# Appendix A. The mean-field assumption in the Krivoglaz–Clapp–Moss relation

The Krivoglaz–Clapp–Moss (KCM) relation expresses the diffuse scattering of a disordered binary alloy through its pair interactions. It rests on the assumption that the mean energy can be evaluated as if different sites were occupied independently. Without that assumption the relation keeps its form, but the interaction in it is replaced by an apparent interaction that depends on temperature and composition.

## A.1 Model and conventions

The $N$ sites $\mathbf r_i$ of a rigid Bravais lattice with periodic boundary conditions are occupied by atoms A and B in thermal equilibrium, with $\beta=1/k_BT$. The occupation $n_i$ is 1 for B and 0 for A. The energy is a sum of pair energies of finite range, which depend on the two species and on their separation but not on the surroundings, the composition or the temperature. Define

$$V(\mathbf r)=\tfrac12\left[V^{AA}(\mathbf r)+V^{BB}(\mathbf r)\right]-V^{AB}(\mathbf r),\qquad W_{ij}/2=V(\mathbf r_i-\mathbf r_j),$$

with $V=0$ at zero separation. A positive $V$ favours unlike pairs. The energy of one pair is $V^{AA}+(V^{AB}-V^{AA})(n_i+n_j)+W_{ij}n_in_j$. The terms linear in the occupations can be absorbed in the chemical potential, which leaves

$$H=\sum_{i<j}W_{ij}\,n_in_j. \tag{A.1}$$

The local concentrations, two abbreviations and the covariance matrix are

$$c_i=\langle n_i\rangle,\qquad x_i=c_i(1-c_i),\qquad u_i=1-2c_i,\qquad \chi_{ij}=\langle n_in_j\rangle-c_ic_j .$$

In the homogeneous disordered state the site index on $c$, $x$ and $u$ is dropped, and the Warren–Cowley parameters are $\alpha(\mathbf r_i-\mathbf r_j)=\chi_{ij}/x$. Lattice Fourier transforms carry no prefactor, so that $V(\mathbf k)=\sum_{\mathbf r}V(\mathbf r)e^{i\mathbf k\cdot\mathbf r}$, and likewise for $\alpha(\mathbf k)$. Since $n_i^2=n_i$, the diagonal element is $\chi_{ii}=x_i$, which gives the sum rule

$$\alpha_{000}=\langle\alpha(\mathbf k)\rangle_{\rm BZ}=1, \tag{A.2}$$

where the brackets denote the average over the Brillouin zone.

In kinematic scattering with atomic scattering amplitudes $f_A$ and $f_B$, the total amplitude is $\sum_i[f_A+(f_B-f_A)n_i]e^{i\mathbf k\cdot\mathbf r_i}$. Its variance is the diffuse intensity, $Nx|f_B-f_A|^2\alpha(\mathbf k)$. Thus $\alpha(\mathbf k)$ is the diffuse intensity in units of that of a random alloy.

## A.2 Where the assumption enters

Apply a dimensionless field $\eta_i$ to each site and pass to the free energy at prescribed local concentrations, in units of $k_BT$:

$$Z=\sum_{\{n\}}\exp\Big(-\beta H+\sum_i\eta_in_i\Big),\qquad \Gamma(\{c_i\},\beta)=\sum_i\eta_ic_i-\ln Z .$$

Differentiation of $\ln Z$ gives $\partial c_i/\partial\eta_j=\chi_{ij}$. This matrix is positive definite, because every configuration has a nonzero weight, so the fields can be eliminated in favour of the concentrations. The differential of the Legendre transform is $d\Gamma=\sum_i\eta_i\,dc_i+\langle H\rangle\,d\beta$. Two identities follow:

$$(\chi^{-1})_{ij}=\frac{\partial^2\Gamma}{\partial c_i\,\partial c_j}, \tag{A.3}$$

$$\frac{\partial\Gamma}{\partial\beta}\bigg|_{\{c_i\}}=\sum_{i<j}W_{ij}\,\big(c_ic_j+\chi_{ij}\big). \tag{A.4}$$

At $\beta=0$ the sites are independent, and $\Gamma$ is the negative of the ideal entropy of mixing in units of $k_B$,

$$\Gamma_0=\sum_i\big[c_i\ln c_i+(1-c_i)\ln(1-c_i)\big].$$

**The mean-field assumption is the omission of $\chi_{ij}$ from the right-hand side of (A.4).** With this omission the integration over $\beta$ gives $\Gamma=\Gamma_0+\Gamma_1$, where $\Gamma_1=\beta\sum_{i<j}W_{ij}c_ic_j$. Equation (A.3) then yields

$$(\chi^{-1})_{ij}=\frac{\delta_{ij}}{x_i}+\beta W_{ij}. \tag{A.5}$$

In the homogeneous state a Fourier transform diagonalises this matrix, and $\alpha(\mathbf k)=1/[1+2x\beta V(\mathbf k)]$.

This result violates the sum rule. The zone average of $V(\mathbf k)$ is the interaction at zero separation, which vanishes, so the denominator averages to 1. As long as the denominator is positive and not constant, Jensen's inequality makes the average of its reciprocal larger than 1. The KCM relation restores (A.2) by a constant factor:

$$\alpha_{\rm KCM}(\mathbf k)=\frac{C}{1+2c(1-c)V(\mathbf k)/k_BT},\qquad \frac1C=\Big\langle\frac{1}{1+2x\beta V(\mathbf k)}\Big\rangle_{\rm BZ}. \tag{A.6}$$

The maxima of (A.6) lie at the minima of $V(\mathbf k)$. If $\mathbf k_{\min}$ is the position of the lowest minimum, the denominator first vanishes on cooling at the mean-field instability temperature

$$k_BT_0=-2c(1-c)\,V(\mathbf k_{\min}), \tag{A.7}$$

and (A.6) is defined for $T>T_0$.

## A.3 Restoring the correlations

The assumption sets $\chi_{ij}$ to zero in the energy, whereas (A.5) predicts a nonzero $\chi_{ij}$. Inserting that prediction into (A.4) starts a recursion. For finite $N$ the function $\Gamma$ is analytic at $\beta=0$, so it can be written as $\Gamma_0+\Gamma_1+\Gamma_2+\dots$ with $\Gamma_n\propto\beta^n$. If $\Gamma$ is known through order $n$, (A.3) gives $\chi$ through order $n$, and (A.4) gives $\Gamma$ through order $n+1$. The concentrations must be kept as independent variables until the derivatives have been taken.

Let $X$ be the diagonal matrix of the $x_i$, and let $K$ be the matrix of second derivatives of $\Gamma_2$. Then $\chi^{-1}=X^{-1}+\beta W+K+O(\beta^3)$, with the inverse

$$\chi=X-\beta XWX+\big(\beta^2XWXWX-XKX\big)+O(\beta^3). \tag{A.8}$$

**Second order.** The linear term of (A.8) is $-\beta x_iW_{ij}x_j$. Inserted into (A.4) and integrated over $\beta$, it gives

$$\Gamma_2=-\frac{\beta^2}{2}\sum_{i<j}W_{ij}^2\,x_ix_j. \tag{A.9}$$

With $dx_i/dc_i=u_i$ and $d^2x_i/dc_i^2=-2$, the second derivatives are

$$K_{ii}=\beta^2\sum_lW_{il}^2\,x_l,\qquad K_{ij}=-\frac{\beta^2}{2}W_{ij}^2\,u_iu_j\quad(i\ne j). \tag{A.10}$$

The diagonal element is the Onsager reaction term. A deviation $\delta n_i$ on one site shifts the concentration on a neighbour $l$ by $-\beta x_lW_{li}\,\delta n_i$, and these shifts return a field $\beta^2\sum_lW_{il}^2x_l\,\delta n_i$ to the original site. The element $K_{ii}$ subtracts this action of the site on itself. Accordingly the two second-order terms of (A.8) cancel on the diagonal, and $\chi_{ii}=x_i$ holds through order $\beta^2$ without an imposed constant.

The off-diagonal element vanishes in the homogeneous alloy with $c=1/2$. A result that covers all compositions therefore needs one more step.

**Third order.** For $i\ne j$ the second-order part of (A.8) is

$$\chi^{(2)}_{ij}=\frac{\beta^2}{2}W_{ij}^2\,x_iu_i\,x_ju_j+\beta^2x_ix_j\sum_lW_{il}\,x_l\,W_{lj}.$$

In (A.4) the last term produces closed triangles of interactions, each counted three times, once for each side. The integration over $\beta$ supplies a factor $1/3$, so

$$\Gamma_3=\frac{\beta^3}{6}\sum_{i<j}W_{ij}^3\,x_iu_i\,x_ju_j+\beta^3\sum_{i<j<l}W_{ij}W_{jl}W_{li}\,x_ix_jx_l. \tag{A.11}$$

Since $d(xu)/dc=1-6x$, the mixed derivative in the homogeneous state is

$$\frac{\partial^2\Gamma_3}{\partial c_i\,\partial c_j}=\frac{\beta^3}{6}(1-6x)^2W_{ij}^3+\beta^3xu^2\,W_{ij}\sum_lW_{il}W_{lj}\qquad(i\neq j). \tag{A.12}$$

The sums in (A.10) and (A.12) extend over sites within the range of the interaction, so they do not depend on $N$ in a large crystal.

## A.4 The corrected relation

Write $L=x\chi^{-1}$, so that $L(\mathbf k)=1/\alpha(\mathbf k)$, and introduce the lattice sums

$$M=\sum_{\mathbf r}V(\mathbf r)^2,\qquad Q(\mathbf r)=\sum_{\mathbf r'}V(\mathbf r')\,V(\mathbf r-\mathbf r').$$

Collecting (A.5), (A.10) and (A.12), with $V=W/2$, gives the diagonal element $L_0$ and the elements at $\mathbf r\ne0$:

$$L_0=1+4x^2\beta^2M+O(\beta^3), \tag{A.13}$$

$$L(\mathbf r)=2x\beta V(\mathbf r)\Big[1-u^2\beta V(\mathbf r)+\tfrac23(1-6x)^2\beta^2V(\mathbf r)^2+4xu^2\beta^2Q(\mathbf r)\Big]+O(\beta^4). \tag{A.14}$$

Define the apparent interaction by $2x\beta\tilde V(\mathbf r)=L(\mathbf r)/L_0$ for $\mathbf r\neq0$, and set it to zero at zero separation. Then, identically,

$$\alpha(\mathbf k)=\frac{\tilde C}{1+2x\beta\tilde V(\mathbf k)},\qquad \tilde C=\frac1{L_0}. \tag{A.15}$$

Because the equilibrium $\alpha(\mathbf k)$ obeys the sum rule, $\tilde C$ equals the constant of (A.6) evaluated with $\tilde V$ in place of $V$. Hence $\tilde V$ is the interaction obtained when the equilibrium diffuse intensity is inverted with the KCM relation, and $\tilde V-V$ measures the error of the mean-field assumption. Dividing (A.14) by (A.13) gives

$$\boxed{\;\tilde V(\mathbf r)=V(\mathbf r)\,\big[1+\delta_{\rm a}+\delta_{\rm p}+\delta_{\rm t}+\delta_{\rm O}\big]+O(\beta^3)\;} \tag{A.16}$$

with

$$\delta_{\rm a}=-(1-2c)^2\,\beta V(\mathbf r),\qquad \delta_{\rm p}=\tfrac23(1-6x)^2\beta^2V(\mathbf r)^2,$$

$$\delta_{\rm t}=4xu^2\beta^2Q(\mathbf r),\qquad \delta_{\rm O}=-4x^2\beta^2M. \tag{A.17}$$

These will be called the asymmetry, pair, triangle and Onsager terms. Four consequences follow from them.

1. For $c\ne1/2$ the first correction is the asymmetry term, $\tilde V-V=-(1-2c)^2V^2/k_BT$. It is negative for either sign of $V$, so it weakens an ordering interaction and strengthens a clustering one. The corresponding change of the intensity is
$$\alpha(\mathbf k)-\alpha_{\rm KCM}(\mathbf k)=2xu^2\beta^2\sum_{\mathbf r}V(\mathbf r)^2e^{i\mathbf k\cdot\mathbf r}+O(\beta^3).$$

2. At $c=1/2$ the asymmetry and triangle terms vanish, and the first correction is $\tilde V=V[1+\beta^2(V^2/6-M/4)]$. The sum $M$ contains both $\mathbf r$ and $-\mathbf r$, so $V(\mathbf r)^2\le M/2$, and this correction reduces the magnitude of every interaction. The error of the KCM intensity then begins at order $\beta^3$.

3. Expansion of (A.6) gives $1/C=1+4x^2\beta^2M+O(\beta^3)$, which agrees with (A.13). The imposed constant therefore reproduces the reaction term on the diagonal of $L$. As an overall factor it also multiplies the off-diagonal elements by $1/C$, a factor that (A.14) does not contain, and $\delta_{\rm O}$ removes it again. Being the same for all separations, $\delta_{\rm O}$ cancels from ratios of interactions at this order.

4. Every term of (A.16) contains the factor $V(\mathbf r)$. Through relative order $\beta^2$ the apparent interaction has the same range as the true one.

## A.5 A check on the linear chain

For an infinite chain with a nearest-neighbour interaction $V$, the apparent interaction can be found without a series. The transfer matrix makes the occupations a two-state Markov chain, so the Warren–Cowley parameter at a distance of $n$ sites is $\lambda^{|n|}$, where $\lambda$ is its nearest-neighbour value. The probabilities of the ordered neighbour pairs are

$$P_{AA}=(1-c)^2+x\lambda,\qquad P_{BB}=c^2+x\lambda,\qquad P_{AB}=P_{BA}=x(1-\lambda).$$

Each is proportional to an element of the symmetric transfer matrix multiplied by two components of its leading eigenvector. These components and the chemical potential cancel in the ratio $P_{AA}P_{BB}/P_{AB}^2$, which therefore equals $e^{-2\beta V}$. Substitution gives

$$g\equiv1-e^{-2\beta V}=-\frac{\lambda}{x(1-\lambda)^2}.$$

For unit spacing the geometric series sums to $\alpha(k)=(1-\lambda^2)/(1+\lambda^2-2\lambda\cos k)$. Comparison with (A.15) shows that $2x\beta\tilde V=-\lambda/(1+\lambda^2)$, and elimination of $\lambda$ yields

$$\beta\tilde V=\frac{g}{2(1-2xg)}=\beta V\Big[1-u^2\beta V+\Big(\tfrac23(1-6x)^2-8x^2\Big)\beta^2V^2+\dots\Big]. \tag{A.18}$$

The chain has $V^2=M/2$ and no triangles, so the expansion agrees with (A.16). At $c=1/2$ the closed form reduces to $\beta\tilde V=\tanh\beta V$.

## A.6 Size of the correction in a bcc Fe–Al model

### Interactions and lattice sums

Let A be Fe and B be Al on a bcc lattice with cube edge $a$. The eight first neighbours interact through $V_1>0$ and the six second neighbours through $V_2>0$. With $\mathbf k=(2\pi/a)(h_1,h_2,h_3)$ and $p_j=\cos\pi h_j$,

$$V(\mathbf k)=8V_1\,p_1p_2p_3+4V_2\,(p_1^2+p_2^2+p_3^2)-6V_2. \tag{A.19}$$

Put $m=|p_1p_2p_3|^{1/3}$, which lies between 0 and 1. The inequality of the arithmetic and geometric means gives $V(\mathbf k)\ge-8V_1m^3+12V_2m^2-6V_2$, with equality at $p_1=p_2=p_3=-m$. The stationary point of this bound at positive $m$ is a maximum, so the lowest value lies at $m=1$ or at $m=0$. The two candidates are

$$V(100)=-8V_1+6V_2,\qquad V(\tfrac12\tfrac12\tfrac12)=-6V_2 ,$$

where (111) has been identified with the equivalent point (100). The lowest minimum of $V(\mathbf k)$, and hence the strongest maximum of the KCM intensity (A.6), is at (100) if $V_2/V_1<2/3$, and at $(\tfrac12\tfrac12\tfrac12)$ if $V_2/V_1>2/3$.

The sums $Q$ count paths of two steps. A first-neighbour vector is the sum of a first-neighbour and a second-neighbour step in six ways, with three choices of cube axis and two orders of the steps. A second-neighbour vector is the sum of two first-neighbour steps in four ways. Hence

$$Q_1=6V_1V_2,\qquad Q_2=4V_1^2,\qquad M=8V_1^2+6V_2^2. \tag{A.20}$$

Take the assumed values $V_1$ = 30 meV and $V_2$ = 10 meV, the same at all compositions. The numbers that follow belong to this model and are not measured properties of Fe–Al. The ratio $V_2/V_1$ is below $2/3$, so $\mathbf k_{\min}$ is (100). For Al fractions of 0.1, 0.25 and 0.5, equation (A.7) gives $T_0$ = 376 K, 783 K and 1044 K. The scattering is evaluated at $T$ = 1500 K, which is above all three, and where $\beta V_1$ = 0.232.

### Apparent interactions

Table A.1 lists the terms (A.17) in per cent, their sum, and the resulting apparent interaction for each neighbour shell.

**Table A.1.** Corrections to the interactions at 1500 K.

| $c$ | Shell | $\delta_{\rm a}$ (%) | $\delta_{\rm p}$ (%) | $\delta_{\rm t}$ (%) | $\delta_{\rm O}$ (%) | Sum (%) | $\tilde V$ (meV) |
|---|---|---|---|---|---|---|---|
| 0.1 | first | -14.85 | 0.76 | 2.48 | -1.51 | -13.12 | 26.1 |
| 0.1 | second | -4.95 | 0.08 | 4.96 | -1.51 | -1.42 | 9.86 |
| 0.25 | first | -5.80 | 0.06 | 2.02 | -6.56 | -10.29 | 26.9 |
| 0.25 | second | -1.93 | 0.01 | 4.04 | -6.56 | -4.45 | 9.55 |
| 0.5 | first | 0 | 0.90 | 0 | -11.67 | -10.77 | 26.8 |
| 0.5 | second | 0 | 0.10 | 0 | -11.67 | -11.57 | 8.84 |

All six sums are negative, so at this order a KCM inversion underestimates both interactions at each of the three compositions. For first neighbours at $c$ = 0.1, the asymmetry term is larger in magnitude than the other three together. At $c$ = 0.5 the Onsager term is the largest. At the composition Fe₃Al, $c$ = 0.25, the first-neighbour Onsager term exceeds the asymmetry term in magnitude, although it is of higher order in $\beta$, and the triangle term offsets part of it.

Equation (A.16) splits the error of the mean-field assumption into four terms, which the figure shows with their sum for first neighbours as functions of $c$, at $T$ = 1500 K with $V_1$ = 30 meV and $V_2$ = 10 meV. The asymmetry term dominates in the dilute alloy and vanishes at $c=1/2$, where the Onsager term reaches its largest magnitude. The changes of the four terms nearly compensate between Fe₃Al and $c=1/2$, so the sum moves only from -10.3 % to -10.8 % although its origin changes.

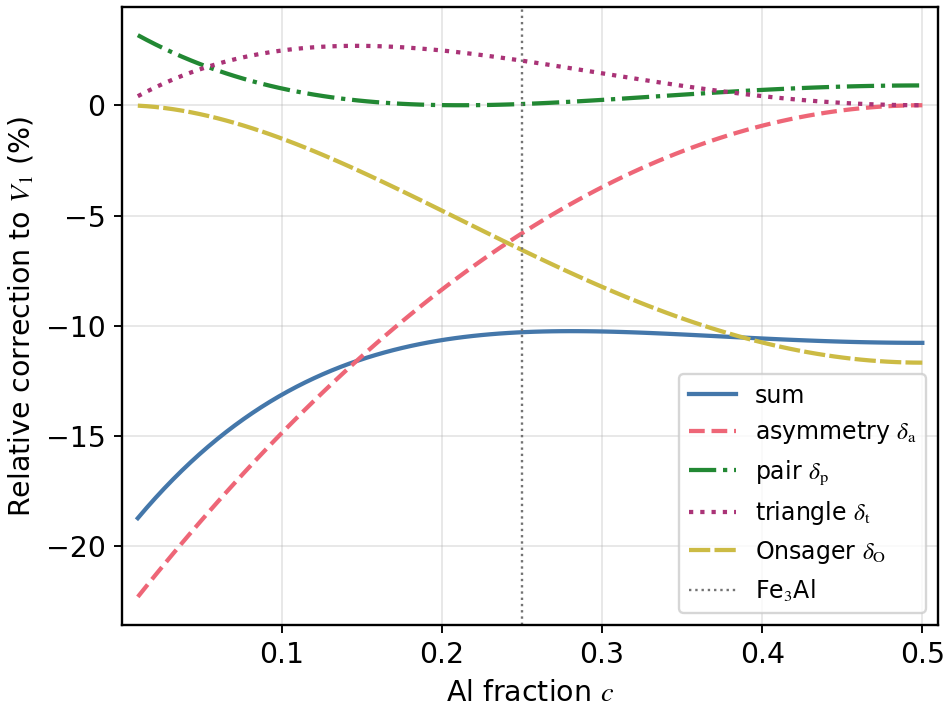

The competition between the two orders comes from the coordination number $z$. For $V_2=0$, with $z=8$, equation (A.7) reads $k_BT_0=2xzV_1$ and the sum $M$ is $zV_1^2$. The two terms become

$$\delta_{\rm a}=-\frac{u^2}{2xz}\,\frac{T_0}{T},\qquad \delta_{\rm O}=-\frac1z\Big(\frac{T_0}{T}\Big)^2 .$$

At fixed $T/T_0$ both are proportional to $1/z$, because the sum over neighbours in $M$ compensates the extra factor $\beta V_1$. In the model with both shells at $c$ = 0.25, the first-neighbour term of order $\beta$ equals the sum of the three terms of order $\beta^2$ at 1160 K, or 1.48 $T_0$. It is the larger contribution above that temperature.

### Diffuse intensity

The intensity follows from (A.15), with $\tilde V_1$ and $\tilde V_2$ inserted in (A.19) and with $\tilde C$ fixed by a numerical zone average. The first-neighbour Warren–Cowley parameter is $\alpha_1=\langle\alpha(\mathbf k)\,p_1p_2p_3\rangle_{\rm BZ}$. Inserting the apparent interaction into (A.7) defines an apparent instability temperature,

$$k_B\tilde T_0=2x\,(8\tilde V_1-6\tilde V_2).$$

This is the value that a KCM analysis extrapolates from scattering at the temperature $T$. It depends on $T$ and tends to $T_0$ as $T\to\infty$.

**Table A.2.** Scattering for $c$ = 0.25 at 1500 K.

| Quantity | KCM | With $\delta_{\rm a}$ | With all four terms |
|---|---|---|---|
| Constant $C$ or $\tilde C$ | 0.941 | 0.948 | 0.953 |
| $\alpha(\mathbf k)$ at (100) | 1.97 | 1.84 | 1.76 |
| $\alpha(\mathbf k)$ at $(\tfrac12\tfrac12\tfrac12)$ | 1.14 | 1.14 | 1.14 |
| $\alpha_1$ | −0.0838 | −0.0779 | −0.0737 |
| $T_0$ or $\tilde T_0$ (K) | 783 | 728 | 687 |

With all four terms, $\tilde T_0$ lies 12.2 % below $T_0$. This exceeds the relative reduction of $V_1$, because $8\tilde V_1-6\tilde V_2$ is a difference in which the subtracted part is reduced by a smaller fraction. The peak heights are related by

$$\frac{\alpha(100)}{\alpha_{\rm KCM}(100)}=\frac{\tilde C}{C}\,\frac{T-T_0}{T-\tilde T_0}. \tag{A.21}$$

The asymmetry term alone lowers the (100) maximum by 6.5 %, and the four terms together lower it by 10.7 %.

### Position of the maximum

By (A.15) the maxima of the intensity lie at the minima of $\tilde V(\mathbf k)$, so the criterion derived from (A.19) applies to the apparent ratio

$$\frac{\tilde V_2}{\tilde V_1}=\frac{V_2}{V_1}\Big[1+u^2\beta(V_1-V_2)+O(\beta^2)\Big].$$

Setting this equal to $2/3$ gives the boundary between the two positions of the strongest maximum,

$$\frac{V_2}{V_1}=\frac23\Big[1-\frac{(1-2c)^2V_1}{3k_BT}\Big]+O(\beta^2). \tag{A.22}$$

For $c$ = 0.25 and the chosen $V_1$ and $T$, the first-order boundary is at 0.654. For a ratio between this value and $2/3$, the first correction puts the strongest maximum at $(\tfrac12\tfrac12\tfrac12)$, although the lowest minimum of $V(\mathbf k)$ is at (100). The model lies outside this interval: at $c$ = 0.25 the four terms change its ratio from 0.333 to 0.355, and the maximum stays at (100).

These results hold for the equilibrium disordered state of a rigid lattice with the pair energy (A.1). The numerical corrections are those of the series (A.16) truncated after relative order $\beta^2$, or after order $\beta$ where so stated.